\section*{Question}

I plate redistribution lines through a resist mask. Dense and sparse blocks alternate, so the open-area fraction varies across the wafer as
\begin{equation}
q(x)=q_0(1+e\cos kx),\qquad k=\frac{2\pi}{\lambda},
\end{equation}
with $\lambda=1$ mm. For small $e$, a distant anode, electrolyte conductivity $K$ and a linear polarisation resistance $R$ per open area, I was told that the feature current density has the relative modulation
\begin{equation}
\frac{\delta i_f}{i_f}=-\frac{e\cos kx}{1+KRk/q_0}.
\end{equation}
What is the smallest model that gives this factor, and how far does it agree with the full field problem?

\section*{Answer}

Two sites suffice: one in the middle of a dense block and one in the middle of a sparse block. One site cannot carry a contrast, so two is the minimum. The two-site model gives the factor $1/(1+KRk/q_0)$ for every $0<e<1$ with $q_0(1+e)\le 1$, without expanding in $e$.

\subsection*{Premises and signs}

Let $y$ point from the wafer into the electrolyte, and count current into the wafer as positive. The metal under the resist is an equipotential. The feature size, feature spacing and resist thickness are taken to be much smaller than both $\lambda$ and $KR$, so the mask enters through $q(x)$ alone. Let $u(x)$ be the solution potential at the mask plane, measured from its value at zero current. Then
\begin{equation}
i_f=\frac{u}{R},\qquad i_s=q\,i_f=\frac{q\,u}{R},
\end{equation}
where $i_f$ is the current per open area and $i_s$ the current per wafer area. The conductivity $K$ is uniform, so the potential $\phi$ obeys Laplace's equation. Far from the wafer the current density is uniform and equal to $J$.

\subsection*{What the electrolyte does}

Let the potential at the mask plane be $u=\bar u+a\cos kx$. The field that matches it and carries $J$ far away is
\begin{equation}
\phi=\bar u+\frac{J}{K}\,y+a\cos(kx)\,e^{-ky}.
\end{equation}
The current density it delivers to the wafer is
\begin{equation}
K\left.\frac{\partial\phi}{\partial y}\right|_{y=0}=J-Kk\,a\cos kx .
\end{equation}
Where the potential is raised, less current arrives.

\subsection*{The two-site model}

Require that delivered and consumed current agree at $x=0$ (site 1, dense) and at $x=\pi/k$ (site 2, sparse). There $u_1=\bar u+a$ and $u_2=\bar u-a$, so $a=(u_1-u_2)/2$ and
\begin{align}
\frac{q_0(1+e)}{R}\,u_1+\frac{Kk}{2}(u_1-u_2)&=J,\\
\frac{q_0(1-e)}{R}\,u_2+\frac{Kk}{2}(u_2-u_1)&=J.
\end{align}
This is a circuit with two equal current sources, two polarisation resistors and one lateral conductance $Kk/2$, all per wafer area.

Half the sum and half the difference of the two equations are
\begin{equation}
\frac{q_0}{R}(\bar u+e\,a)=J,\qquad \frac{q_0}{R}(a+e\,\bar u)=-Kk\,a .
\end{equation}
With $\beta=KRk/q_0$, the second gives the contrast
\begin{equation}
C\equiv\frac{i_1-i_2}{i_1+i_2}=\frac{a}{\bar u}=-\frac{e}{1+\beta},
\end{equation}
and the first then gives the mean
\begin{equation}
\frac{i_1+i_2}{2}=\frac{J}{q_0}\,\frac{1}{1-e^2/(1+\beta)} .
\end{equation}

\subsection*{Numbers for your period}

Take a model bath and mask with assumed values $q_0=0.3$, $e=0.2$, $K=5$ S/m, $R=1$ $\Omega\,$cm$^2$ and $J=60$ A/m$^2$. The open fractions at the two sites are 0.360 and 0.240. The period of 1 mm gives $\beta=10.5$ and $C=-0.0174$. The feature current densities are
\begin{equation}
i_1=197.2\ \text{A/m}^2,\qquad i_2=204.2\ \text{A/m}^2 .
\end{equation}

For equal plating time, equal current efficiency and deposit density, and $q$ and $R$ constant during growth, Faraday's law makes height proportional to $i_f$. With an assumed mean height of 5 $\mu$m, the dense site reaches 4.913 $\mu$m and the sparse site 5.087 $\mu$m. The difference is 174 nm. If each site had to consume the current $J$ supplied from above, with no lateral exchange, the difference at the same mean height would be 2000 nm.

\subsection*{Comparison with the general statement}

In the full problem the balance holds at every $x$, not at two points. Insert $u=\bar u+a\cos kx$ with $a$ of order $e$:
\begin{equation}
\frac{q_0}{R}\left[\bar u+(a+e\bar u)\cos kx+e\,a\cos^2 kx\right]=J-Kk\,a\cos kx .
\end{equation}
To first order in $e$ the $\cos^2$ term drops out. The $\cos kx$ terms then give the same equation for $a/\bar u$ as the two sites do, which proves the formula you were told.

The two models part company in the $\cos^2$ term. At both sites $\cos^2kx=1$, so the term is uniform and changes the mean alone. On the full line it equals $\tfrac12+\tfrac12\cos 2kx$ and excites a second harmonic. Write $u=\sum_n u_n\cos nkx$. Since the $n$th harmonic has the electrolyte response $-nKk\,u_n$, the balance becomes
\begin{align}
u_0+\tfrac{e}{2}u_1&=\frac{JR}{q_0},\\
(1+\beta)u_1+e\,u_0+\tfrac{e}{2}u_2&=0,\\
(1+n\beta)u_n+\tfrac{e}{2}(u_{n-1}+u_{n+1})&=0,\qquad n\ge2 .
\end{align}
To leading order,
\begin{equation}
\frac{u_2}{u_0}=\frac{e^2}{2(1+\beta)(1+2\beta)},\qquad
\frac{u_3}{u_1}=\frac{e^2}{4(1+2\beta)(1+3\beta)} .
\end{equation}
The contrast between $x=0$ and $x=\pi/k$ is $(u_1+u_3+\dots)/(u_0+u_2+\dots)$. The equation for $u_1$ gives $u_1/u_0=-e\,[1+u_2/(2u_0)]/(1+\beta)$, and therefore
\begin{align}
C_{\text{field}}&=-\frac{e}{1+\beta}\left[1-\frac{u_2}{2u_0}+\frac{u_3}{u_1}+O(e^4)\right]\\
&=-\frac{e}{1+\beta}\left[1-\frac{e^2\beta}{2(1+\beta)(1+2\beta)(1+3\beta)}+O(e^4)\right].
\end{align}

The table keeps $q_0$, $e$, $K$ and $R$ and changes the period. The field column solves the harmonic equations with $n=0,\dots,7$. The last column is $1-C_{\text{field}}/C$ in parts per million.

\begin{center}
\begin{tabular}{ccccc}
$\lambda$ (mm) & $\beta$ & $C$, two sites & $C_{\text{field}}$ & difference (ppm)\\
\hline
1 & 10.5 & $-0.017434$ & $-0.017433$ & 26\\
10 & 1.05 & $-0.097695$ & $-0.097617$ & 799\\
100 & 0.105 & $-0.18104$ & $-0.18082$ & 1209
\end{tabular}
\end{center}

\subsection*{Reading the transfer function}

The factor $1/(1+\beta)$ equals one half at $\beta=1$, that is at the period
\begin{equation}
\lambda_c=\frac{2\pi KR}{q_0}=10.5\ \text{mm}
\end{equation}
for the assumed values.

\begin{itemize}
\item For $\lambda\gg\lambda_c$, $C\to-e$. Then $i_1/i_2=(1-e)/(1+e)=q_2/q_1$: the density pattern prints fully and inversely into height. This limit is taken with the anode much farther away than $\lambda$.
\item For $\lambda\ll\lambda_c$, $C\to-e\,\lambda/\lambda_c$. Lateral current in the electrolyte evens out the feature current density, and the height contrast shrinks in proportion to the period.
\end{itemize}

Your period of 1 mm lies below $\lambda_c$ in this model, and the fraction 0.0872 of the full inverse contrast remains in the plated height.

The relative contrast $|C|/e=1/(1+\beta)$ is plotted against the period, with $q_0=0.3$, $K=5$ S/m and $R=1$ $\Omega\,$cm$^2$ held fixed. It rises in proportion to $\lambda$ at short periods and levels off at 1 at long ones. The two limits meet at $\lambda_c$, where the model gives one half.

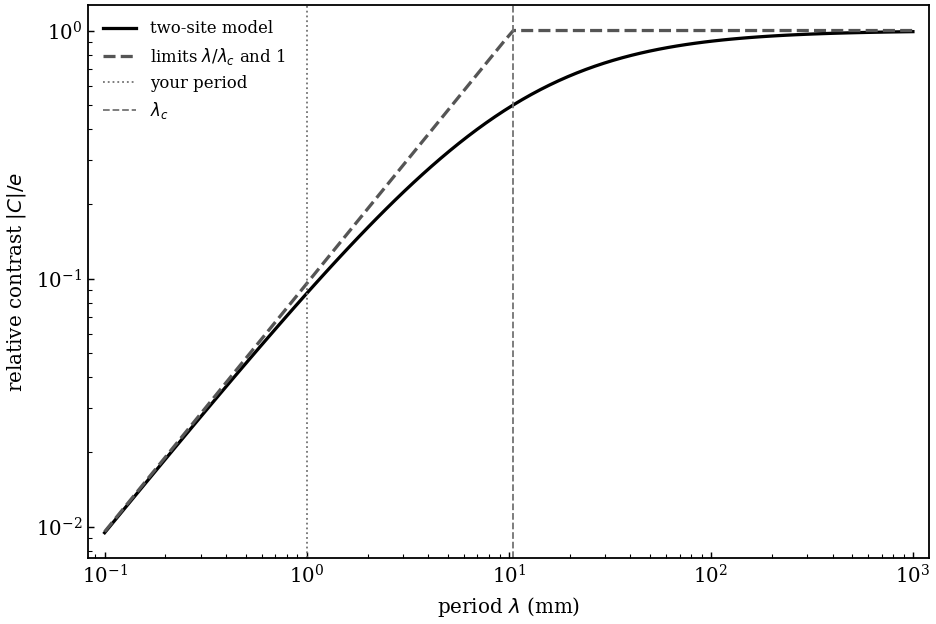

